## Appendix: Pressure shift of the transition between hydrogen-limited and adsorption-limited growth from silanes

Growth from a silane requires free surface sites, and each molecule that reacts brings hydrogen that occupies such sites. This appendix derives the steady hydrogen coverage, the temperature at which it equals one half, and the displacement of that temperature with pressure. The hydrogen number per molecule is kept general and then set to six for disilane, Si$_2$H$_6$.

### A.1 Premises and conventions

1. The surface has $N_s$ adsorption sites per unit area. This number stays constant during growth. A fraction $\theta$ of the sites holds one hydrogen atom each, and the others are free.
2. Molecules strike the surface with flux $F$ (number per area and time). Reaction requires two free sites, and occupation is random, so that a pair of sites is free with probability $(1-\theta)^2$. The number of molecules that react per area and time is $S_0F(1-\theta)^2$, where $S_0$ is the reaction probability on the bare surface.
3. A reacting molecule contains $q$ silicon and $n$ hydrogen atoms. The silicon joins the crystal, and all $n$ hydrogen atoms go to surface sites. For disilane $q=2$ and $n=6$.
4. Hydrogen leaves as H$_2$ by a process of first order in $\theta$. The rate constant $k$ counts atoms: $kN_s\theta$ hydrogen atoms, hence $kN_s\theta/2$ molecules of H$_2$, leave per area and time. There is no other source or loss of surface hydrogen.
5. At surface temperature $T$,
$$S_0=s\,e^{-E_a/k_BT},\qquad k=\nu\,e^{-E_d/k_BT},\tag{A1}$$
with $s,\nu,E_a,E_d$ independent of temperature, coverage and pressure, with $S_0\le 1$, and with
$$\Delta\equiv E_d-E_a>0.\tag{A2}$$
6. The silane is an ideal gas of partial pressure $p$ and molecular mass $m$. The molecules that strike the surface have a Maxwell distribution at the gas temperature $T_g$. Up to Section A.6, $T_g$ is held fixed, independently of $T$.

The flux follows from premise 6. The number density is $p/k_BT_g$, and with $v$ the velocity component towards the surface,
$$F=\frac{p}{k_BT_g}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT_g}}\;e^{-mv^2/2k_BT_g}\,dv .$$
The substitution $u=v\sqrt{m/k_BT_g}$ turns this into
$$F=\frac{p}{k_BT_g}\sqrt{\frac{k_BT_g}{m}}\;\frac{1}{\sqrt{2\pi}}\int_0^\infty u\,e^{-u^2/2}\,du=\frac{p}{\sqrt{2\pi mk_BT_g}},\tag{A3}$$
because the last integral equals 1. At fixed $T_g$ the flux is therefore proportional to the pressure.

### A.2 Hydrogen balance and its steady state

Premises 2 to 4 give the balance of hydrogen atoms per unit area,
$$N_s\frac{d\theta}{dt}=nS_0F(1-\theta)^2-kN_s\theta .\tag{A4}$$
Division by $kN_s$ leaves a single dimensionless parameter,
$$\frac1k\frac{d\theta}{dt}=a(1-\theta)^2-\theta,\qquad a\equiv\frac{nS_0F}{kN_s}.\tag{A5}$$

Call the right-hand side $f(\theta)$. It is positive at $\theta=0$, where it equals $a$, and negative at $\theta=1$, where it equals $-1$. Its derivative, $-2a(1-\theta)-1$, is negative throughout the interval. Hence there is one steady coverage between 0 and 1. Below it $\theta$ rises and above it $\theta$ falls, so the steady state is approached from any initial coverage.

Setting $f=0$ gives
$$a=\frac{\theta}{(1-\theta)^2},\tag{A6}$$
or, as a quadratic equation, $a\theta^2-(2a+1)\theta+a=0$. Its discriminant is $(2a+1)^2-4a^2=4a+1$. The product of the two roots is 1, so the smaller root is the one that lies below 1:
$$\theta=\frac{1+2a-\sqrt{1+4a}}{2a}.\tag{A7}$$

### A.3 The two growth regimes

Let $J$ be the number of silicon atoms incorporated per area and time. By premises 2 and 3, and by the steady form of (A4),
$$J=qS_0F(1-\theta)^2=\frac qn\,kN_s\theta .\tag{A8}$$
The two forms give the two limits:

- For $a\to\infty$, (A7) gives $\theta\to1$, and the second form gives $J\to qkN_s/n$. The rate is set by hydrogen desorption and does not depend on the flux. This is hydrogen-limited growth.
- For $a\to0$, (A7) gives $\theta\to0$, and the first form gives $J\to qS_0F$. The rate is set by reaction on a bare surface. This is adsorption-limited growth.

The temperature dependence between these limits follows from the logarithm of (A6), $\ln a=\ln\theta-2\ln(1-\theta)$. Differentiation gives
$$d\ln a=\left(\frac1\theta+\frac{2}{1-\theta}\right)d\theta=\frac{1+\theta}{\theta(1-\theta)}\,d\theta .\tag{A9}$$
Write $\beta=1/k_BT$. From (A1) and (A5),
$$a=\frac{nsF}{\nu N_s}\,e^{\beta\Delta},\tag{A10}$$
so that $\partial\ln a/\partial\beta=\Delta$ at fixed flux. The first form of (A8) then yields the apparent activation energy
$$E_{app}\equiv-\frac{\partial\ln J}{\partial\beta}=E_a+\frac{2}{1-\theta}\frac{\partial\theta}{\partial\beta}=E_a+\frac{2\theta}{1+\theta}\,\Delta .\tag{A11}$$
It passes from $E_d$ at $\theta\to1$ to $E_a$ at $\theta\to0$.

At fixed temperature, $d\ln a=d\ln F$, and the same steps give the reaction order
$$\frac{\partial\ln J}{\partial\ln F}=1-\frac{2}{1-\theta}\,\frac{\theta(1-\theta)}{1+\theta}=\frac{1-\theta}{1+\theta}.\tag{A12}$$
It passes from 0 in the hydrogen-limited regime to 1 in the adsorption-limited regime.

### A.4 Transition temperature

The transition is defined here by $\theta=\tfrac12$. Equation (A6) then gives $a=2$, that is,
$$\frac n2\,S_0F=kN_s .\tag{A13}$$
For a molecule with four hydrogen atoms this reads $2S_0F=kN_s$. For disilane, with six, it reads
$$3S_0F=kN_s\qquad(\text{Si}_2\text{H}_6).\tag{A14}$$

Inserting (A1) into (A13) and collecting the exponentials gives
$$e^{\Delta/k_BT_{half}}=\frac{2\nu N_s}{nsF}.$$
The logarithm of both sides is
$$\frac1{T_{half}}=\frac{k_B}{E_d-E_a}\,\ln\frac{2\nu N_s}{nsF},\tag{A15}$$
and for disilane
$$\frac1{T_{half}}=\frac{k_B}{E_d-E_a}\,\ln\frac{\nu N_s}{3sF}\qquad(\text{Si}_2\text{H}_6).\tag{A16}$$

A finite positive $T_{half}$ requires the argument of the logarithm to exceed 1, hence $F<2\nu N_s/(ns)$. Under this condition the solution is unique, because $a$ in (A10) decreases monotonically as $T$ rises. By (A9) the coverage decreases with it. Growth is thus on the hydrogen-limited side below $T_{half}$ and on the adsorption-limited side above it.

At the transition, (A8), (A11) and (A12) give
$$J_{half}=\frac{qS_0F}{4}=\frac{qkN_s}{2n},\qquad E_{app}=\frac{E_a+2E_d}{3},\qquad \frac{\partial\ln J}{\partial\ln F}=\frac13 .\tag{A17}$$
The growth rate is one quarter of the adsorption-limited expression and one half of the hydrogen-limited expression, both taken at $T_{half}$.

### A.5 Pressure shift

Let the pressure change from $p_1$ to $p_2$ at fixed $T_g$. By (A3), $F_2/F_1=p_2/p_1$. Subtracting (A15) for the two pressures cancels $\nu$, $N_s$, $s$ and $n$:
$$\frac1{T_2}-\frac1{T_1}=-\frac{k_B}{E_d-E_a}\,\ln\frac{p_2}{p_1}.\tag{A18}$$
Solved for the new transition temperature,
$$T_2=\frac{T_1}{1-\dfrac{k_BT_1}{E_d-E_a}\ln\dfrac{p_2}{p_1}},\tag{A19}$$
provided that the denominator is positive, which is the existence condition of Section A.4 applied at $p_2$. For an infinitesimal change, $d(1/T)=-dT/T^2$ turns (A18) into
$$\frac{dT_{half}}{d\ln p}=\frac{k_BT_{half}^2}{E_d-E_a}>0 .\tag{A20}$$
Higher pressure moves the transition to higher temperature. The energy that governs the shift is the difference $E_d-E_a$, since the supply of hydrogen and its removal both change with temperature.

The shift in $1/T$ does not depend on the choice of one half as the criterion. If the transition is placed at another fixed coverage $\theta_c$, (A6) gives $a_c=\theta_c/(1-\theta_c)^2$, and (A10) gives
$$\frac1{T_c}=\frac{k_B}{E_d-E_a}\,\ln\frac{a_c\nu N_s}{nsF}.\tag{A21}$$
The constant $a_c$ cancels when two pressures are subtracted, and (A18) is recovered. An example is the intersection of the two limiting rates, $qkN_s/n=qS_0F$. There $a_c=1$, and (A7) gives $\theta_c=(3-\sqrt5)/2$.

The growth rate at the transition also changes with pressure. By (A17) it is proportional to $k$, so (A1) and (A18) give
$$\frac{J_{half}(p_2)}{J_{half}(p_1)}=\exp\!\left[-\frac{E_d}{k_B}\left(\frac1{T_2}-\frac1{T_1}\right)\right]=\left(\frac{p_2}{p_1}\right)^{E_d/(E_d-E_a)}.\tag{A22}$$

### A.6 Gas at the temperature of the surface

If the gas that strikes the surface has $T_g=T$, the flux at fixed pressure depends on the surface temperature. Equation (A3) becomes $F=p\sqrt{\beta/2\pi m}$, and the half-coverage condition (A13) becomes
$$p\,\sqrt\beta\;e^{\beta\Delta}=C,\qquad C\equiv\frac{2\nu N_s\sqrt{2\pi m}}{ns}.\tag{A23}$$
The left side increases monotonically with $\beta$ from zero without bound, so there is one solution for each pressure. Squaring and multiplying by $2\Delta/p^2$ gives
$$2\beta\Delta\,e^{2\beta\Delta}=\frac{2\Delta C^2}{p^2}.$$
This is the defining equation of the Lambert function $W$, for which $W(z)e^{W(z)}=z$. Its principal branch gives
$$\frac1{k_BT_{half}}=\frac1{2\Delta}\,W\!\left(\frac{2\Delta C^2}{p^2}\right).\tag{A24}$$
The shift follows from the differential of the logarithm of (A23), $d\ln p+\left(\Delta+1/2\beta\right)d\beta=0$. With $d\beta=-dT/(k_BT^2)$,
$$\frac{dT_{half}}{d\ln p}=\frac{k_BT_{half}^2}{E_d-E_a+\tfrac12k_BT_{half}}.\tag{A25}$$
At the same $T_{half}$ this shift is smaller than that of (A20), because the flux at fixed pressure falls as the gas becomes hotter.

### A.7 Numerical illustration: disilane at 0.1 mTorr

The molecular mass is 62.22 amu, and the gas temperature is fixed at 300 K. The surface is a model surface with the following assumed parameters: site density $N_s=$ 7 × 10¹⁴ cm$^{-2}$, adsorption prefactor $s=$ 0.5, adsorption energy $E_a=$ 0.1 eV, desorption prefactor $\nu=$ 10¹⁵ s$^{-1}$ and desorption energy $E_d=$ 2.5 eV. The results below belong to this model.

Equation (A3) gives the flux $F=$ 2.57 × 10¹⁶ cm$^{-2}$ s$^{-1}$. The logarithm in (A16) is then
$$\ln\frac{\nu N_s}{3sF}=L,$$
with $L=$ 30.53. The transition temperature is $T_{half}=(E_d-E_a)/(k_BL)=$ 912.3 K.

Now let the pressure rise by a factor of 10, to 1 mTorr. Equation (A19) gives a new transition temperature of 986.7 K, a shift of 74.4 K. The table lists the quantities at the two transitions, with $J_{half}=kN_s/6$ from (A17).

| Quantity | First pressure | Second pressure |
|---|---|---|
| $p$ (mTorr) | 0.1 | 1 |
| $F$ (cm$^{-2}$ s$^{-1}$) | 2.57 × 10¹⁶ | 2.57 × 10¹⁷ |
| $T_{half}$ (K) | 912.3 | 986.7 |
| $S_0$ | 0.140 | 0.154 |
| $k$ (s$^{-1}$) | 15.4 | 170 |
| $J_{half}$ (cm$^{-2}$ s$^{-1}$) | 1.80 × 10¹⁵ | 1.98 × 10¹⁶ |

In both columns $3S_0F=kN_s$, as (A14) demands.

If the surface instead stays at the first transition temperature while the pressure rises, $S_0$ and $k$ keep their values and $a$ increases from 2 to 20. Equation (A7) then gives a coverage of 0.80, on the hydrogen-limited side. By the second form of (A8) the growth rate increases by a factor of 1.6, although the flux has increased by a factor of 10. To restore half coverage at the higher pressure, the surface must be heated by the 74.4 K found above.

The fall of the steady coverage $\theta$ with surface temperature $T$ is displaced to higher temperature when the disilane pressure rises from 0.1 to 1 mTorr. Both curves follow from (A7) and (A10) for the model surface above, with the gas temperature fixed at 300 K. They cross $\theta=\tfrac12$ at the two transition temperatures, and at the lower of these the curve for the higher pressure still lies at 0.80.

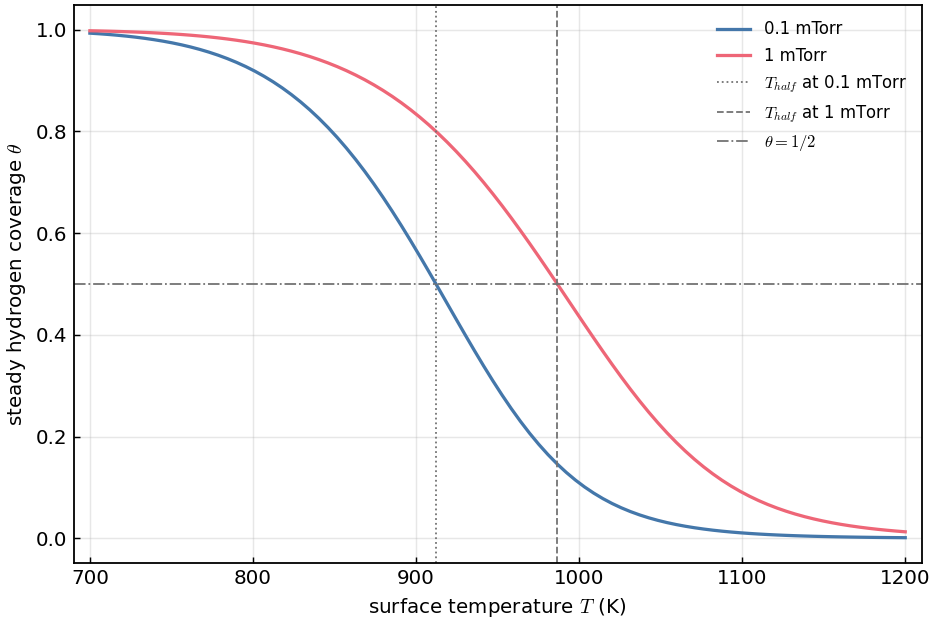

